# Surface-induced disorder at a first-order bulk transition

## Statement

A metal line is modelled as an alloy A₃B that passes at $T_c$, by a first-order transition, from an ordered crystal (below) to a disordered one (above). Let $t=(T_c-T)/T_c>0$. If the surface weakens order enough, a disordered film of thickness $l$ separates it from the ordered bulk, with free energy per area

$$V(l)=a\,t\,l+A\,e^{-2l/\xi},\qquad A>0. \tag{1}$$

Here $a$ is the latent heat per volume and $\xi$ the correlation length of the disordered phase. As $t\to0$:

| | mean film thickness | surface order |
|---|---|---|
| flat interface | $l\simeq\frac{\xi}{2}\ln\frac1t$ | $M_1\propto t^{1/2}$ |
| with capillary waves, $\omega<\frac12$ | $\bar l\simeq\left(\frac12+\omega\right)\xi\ln\frac1t$ | $M_1\propto t^{\beta_1},\ \beta_1=\frac{1+\omega}{2}$ |

$$\omega=\frac{k_BT_c}{4\pi\sigma\xi^2}, \tag{2}$$

where $\sigma$ is the tension of the order–disorder interface. The sign $\simeq$ means that the ratio of both sides tends to 1.

## Model and interface potential

The order parameter $M\ge0$ is a scalar, scaled to 1 in the ordered bulk at $T_c$. The alloy fills $z>0$. At $T_c$ the free energy per area of a planar profile is

$$\int_0^\infty\! K\left[\frac{M'^2}{2}+\frac{M^2(1-M)^2}{2\xi^2}\right]dz+\frac{Kc}{2}M_1^2,\qquad M_1=M(0).$$

The surface has no term linear in $M_1$, and $c>0$ means that it weakens order. A free interface at $z=l$ has the profile $M=1/(1+e^{-(z-l)/\xi})$ and the tension $\sigma=K/(6\xi)$.

Below $T_c$ the disordered phase costs $at$ more per volume than the ordered one, to first order in $t$. Inside the film, where $M$ is small,

$$M=e^{-l/\xi}\left(e^{z/\xi}+g\,e^{-z/\xi}\right).$$

The boundary condition $M'(0)=cM_1$ gives

$$g=\frac{1-c\xi}{1+c\xi},\qquad M_1=\frac{2}{1+c\xi}\,e^{-l/\xi}. \tag{3}$$

The profile equation conserves $KM'^2/2-f(M)$, with $f$ the free-energy density measured from the ordered bulk. Its value is zero in the bulk, and hence in the film:

$$at=\frac K2\left(M'^2-\frac{M^2}{\xi^2}\right)=-\frac{2Kg}{\xi^2}\,e^{-2l/\xi}.$$

This balance is $V'(l)=0$ for the potential (1), with

$$A=6\sigma\,\frac{c\xi-1}{c\xi+1}.$$

Thus $A>0$ requires $c\xi>1$.

## Test for surface-induced order instead

The opposite case is an ordered film on a disordered bulk, with $T_c$ approached from above. At $T_c$ the least free energy of a profile that starts at $M_1$ and ends at $M=0$ is

$$\Phi(M_1)=\frac{Kc}{2}M_1^2+\frac K\xi\int_0^{M_1}\!M\,|1-M|\,dM.$$

For $c<0$ this has a minimum at $M_1=1-c\xi>1$, where

$$\Phi=\sigma\left[2-(1-c\xi)^3\right].$$

A profile from this $M_1$ to zero passes through $M=1$, where it can hold a thick ordered film. That state beats the film-free state $M_1=0$, for which $\Phi=0$, if $c\xi<1-2^{1/3}$, that is, below −0.260. The model therefore separates three cases:

- $c\xi>1$: surface-induced disorder; $M_1\to0$ as $T_c$ is approached from below.
- $c\xi<1-2^{1/3}$: surface-induced order; $M_1=1-c\xi$ at $T_c$, reached from above.
- $1-2^{1/3}<c\xi<1$: neither film forms.

## First derivation: variational Gaussian interface

Let the film thickness vary along the surface, $l=l(\mathbf x)$, with

$$H=\int d^2x\left[\frac\sigma2(\nabla l)^2+V(l)\right] \tag{4}$$

and wavevectors up to a cutoff $\Lambda$. The trial Hamiltonian is Gaussian in $\eta=l-\bar l$:

$$H_0=\frac\sigma2\int d^2x\left[(\nabla\eta)^2+\eta^2/\xi_\parallel^2\right].$$

Its variance is

$$s^2=\int_{q<\Lambda}\!\frac{d^2q}{(2\pi)^2}\,\frac{k_BT_c}{\sigma(q^2+\xi_\parallel^{-2})}=\omega\xi^2\ln Q,\qquad Q=1+\Lambda^2\xi_\parallel^2 .$$

The Gibbs–Bogoliubov inequality bounds the free energy by $F_0+\langle H-H_0\rangle_0$. Per area, with $\kappa=\xi_\parallel^{-2}$, the bound is

$$\mathcal F(\bar l,\kappa)=f_0(\kappa)+\langle V\rangle_0-\frac{\sigma\kappa}{2}s^2,$$

$$\langle V\rangle_0=at\bar l+A\,e^{-2\bar l/\xi+2s^2/\xi^2}.$$

Since $df_0/d\kappa=\sigma s^2/2$ and $\partial\langle V\rangle_0/\partial s^2=\langle V''\rangle_0/2$, stationarity requires

$$\langle V'\rangle_0=0,\qquad \frac{\sigma}{\xi_\parallel^2}=\langle V''\rangle_0 .$$

The first condition sets the averaged exponential term to $at\xi/2$. The second then gives

$$\xi_\parallel^2=\frac{\sigma\xi}{2at}. \tag{5}$$

Solving the first condition for $\bar l$,

$$\bar l=\frac\xi2\ln\frac{2A}{at\xi}+\omega\xi\ln Q. \tag{6}$$

As $t\to0$, $\ln Q\simeq\ln(1/t)$, so $\bar l\simeq(\frac12+\omega)\xi\ln(1/t)$.

For the surface order, equation (3) is applied locally and averaged. With $\langle e^{-l/\xi}\rangle_0=e^{-\bar l/\xi+s^2/(2\xi^2)}$,

$$M_1=\frac{2}{1+c\xi}\left(\frac{at\xi}{2A}\right)^{1/2}Q^{-\omega/2}\propto t^{(1+\omega)/2}. \tag{7}$$

Setting $\omega=0$ gives the flat-interface results.

**The bound on $\omega$.** The averages use $e^{-2l/\xi}$ at all $l$, while a film has $l>0$. The Gaussian weight times $e^{-2l/\xi}$ is again Gaussian, with width $s$ and centre

$$\bar l-\frac{2s^2}{\xi}\simeq\left(\frac12-\omega\right)\xi\ln\frac1t .$$

For $\omega<\frac12$ the centre moves to large positive $l$ faster than $s\propto\sqrt{\ln(1/t)}$ grows. The share of the average that comes from $l<0$ then vanishes as $t\to0$.

## Second derivation: shift and scaling

This route uses no trial distribution. In (4), put

$$\mathbf x=\xi_\parallel\mathbf y,\qquad l=l_0+\frac\xi2u,$$

where $\xi_\parallel$ is now merely a unit of length, defined by (5), and $l_0$ is a constant still to be chosen. Apart from a constant,

$$\frac{H}{k_BT_c}=\frac{\sigma\xi^2}{8k_BT_c}\int d^2y\left[(\nabla u)^2+2u+2G\,e^{-u}\right],$$

$$G=\frac{2A}{at\xi}\,e^{-2l_0/\xi}.$$

The prefactor depends on $\omega$ alone. The temperature distance $t$ enters through $G$ and through the scaled cutoff $N=\Lambda\xi_\parallel\propto t^{-1/2}$.

The gradient term gives $u$ the spectrum $4k_BT_c/(\sigma\xi^2q^2)$. Wavevectors between 1 and $N$ therefore contribute the variance

$$\frac{2k_BT_c}{\pi\sigma\xi^2}\ln N=8\omega\ln N .$$

They multiply the average of $e^{-u}$ by $N^{4\omega}$. Choose $l_0$ so that $G=N^{-4\omega}$:

$$l_0=\frac\xi2\left[\ln\frac{2A}{at\xi}+4\omega\ln N\right]. \tag{8}$$

By Kahane's theorem on Gaussian multiplicative chaos, $N^{-4\omega}e^{-u}$ of the logarithmically correlated Gaussian field has a nonzero limit as $N\to\infty$ if the coefficient of $\ln N$ in the variance is below twice the dimension. Here this reads $8\omega<4$, or $\omega<\frac12$.

The interacting theory is taken to inherit this limit, with a finite mean $\langle u\rangle$. Its exponential term is normalised by a shift identity: replacing $u$ by $u+\epsilon$ everywhere leaves the partition function unchanged, so

$$\langle G\,e^{-u}\rangle=1,\qquad\text{or}\qquad \left\langle e^{-2l/\xi}\right\rangle=\frac{at\xi}{2A}.$$

In the limit no dependence on $t$ remains in the theory for $u$. Hence $\bar l=l_0+\xi\langle u\rangle/2$ differs from $l_0$ by a term that tends to a constant. With $\ln N\simeq\frac12\ln(1/t)$, equation (8) gives

$$\bar l\simeq\left(\frac12+\omega\right)\xi\ln\frac1t .$$

The surface order contains $e^{-u/2}$. The variance of $u/2$ grows as $2\omega\ln N$, so $\langle e^{-u/2}\rangle\propto N^{\omega}$ and

$$M_1\propto e^{-l_0/\xi}N^{\omega}\propto t^{1/2}N^{-2\omega+\omega}\propto t^{(1+\omega)/2}.$$

For $\omega\to0$ the fluctuations of $u$ vanish, $u=0$ minimises the bracket with $G=1$, and the flat-interface results return.

## Numbers for the model line

The assumed parameters are $T_c$ = 700 K, $\sigma$ = 0.02 J/m², $\xi$ = 0.6 nm, $a$ = 2 × 10⁸ J/m³, $c\xi$ = 2 and $\Lambda=1/\xi$. They give $A$ = 0.0400 J/m² and $\omega$ = 0.107, which is below $\frac12$. Equations (6) and (7) then yield:

| $t$ | $l$, flat interface (nm) | $\bar l$, with capillary waves (nm) | $M_1$ |
|---|---|---|---|
| 10⁻³ | 1.95 | 2.23 | 0.0204 |
| 10⁻⁴ | 2.64 | 3.07 | 0.00570 |
| 10⁻⁵ | 3.33 | 3.91 | 0.00159 |

The last two rows give a logarithmic slope of $M_1$ of 0.553; the limiting exponent is $\beta_1$ = 0.553.

How much do capillary waves thicken the disordered film as $T_c$ is approached? The plot shows equation (6) with and without its capillary-wave term against $t$, with the parameters of the model line held fixed, so that $\omega$ = 0.107 for the upper curve. Both thicknesses grow logarithmically, but the one with capillary waves rises more steeply: its lead widens from 0.28 nm at $t$ = 10⁻³ to 0.58 nm at $t$ = 10⁻⁵.

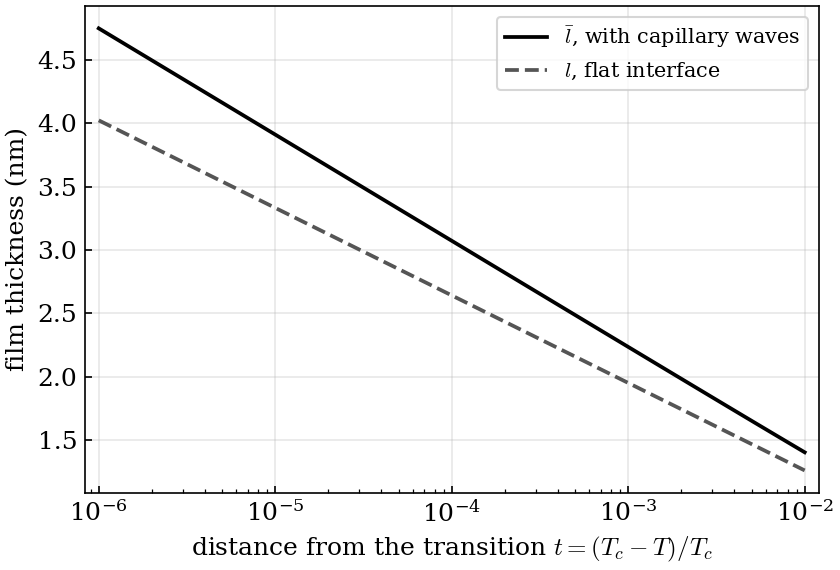

## What each route assumes

**Both routes** take:

- a scalar order parameter, a surface without an ordering field, and $c\xi>1$;
- the exponential potential (1), and a three-dimensional crystal with a two-dimensional interface;
- a constant tension $\sigma$, equal for all directions along the surface, and a fixed cutoff $\Lambda$;
- the local relation $M_1\propto e^{-l/\xi}$, and $t\to0$ at $\omega<\frac12$.

**The variational route** also assumes that the best Gaussian distribution gives the leading logarithm of $\bar l$ and the power of $M_1$. In return it supplies explicit amplitudes, which belong to that Gaussian distribution.

**The scaling route** assumes instead that the interacting theory has a limit as $N\to\infty$, with finite $\langle u\rangle$ and finite, nonzero $N^{-\omega}\langle e^{-u/2}\rangle$. It does not assume a Gaussian distribution for the interacting interface, and it leaves the additive constant in $\bar l$ and the amplitude of $M_1$ undetermined.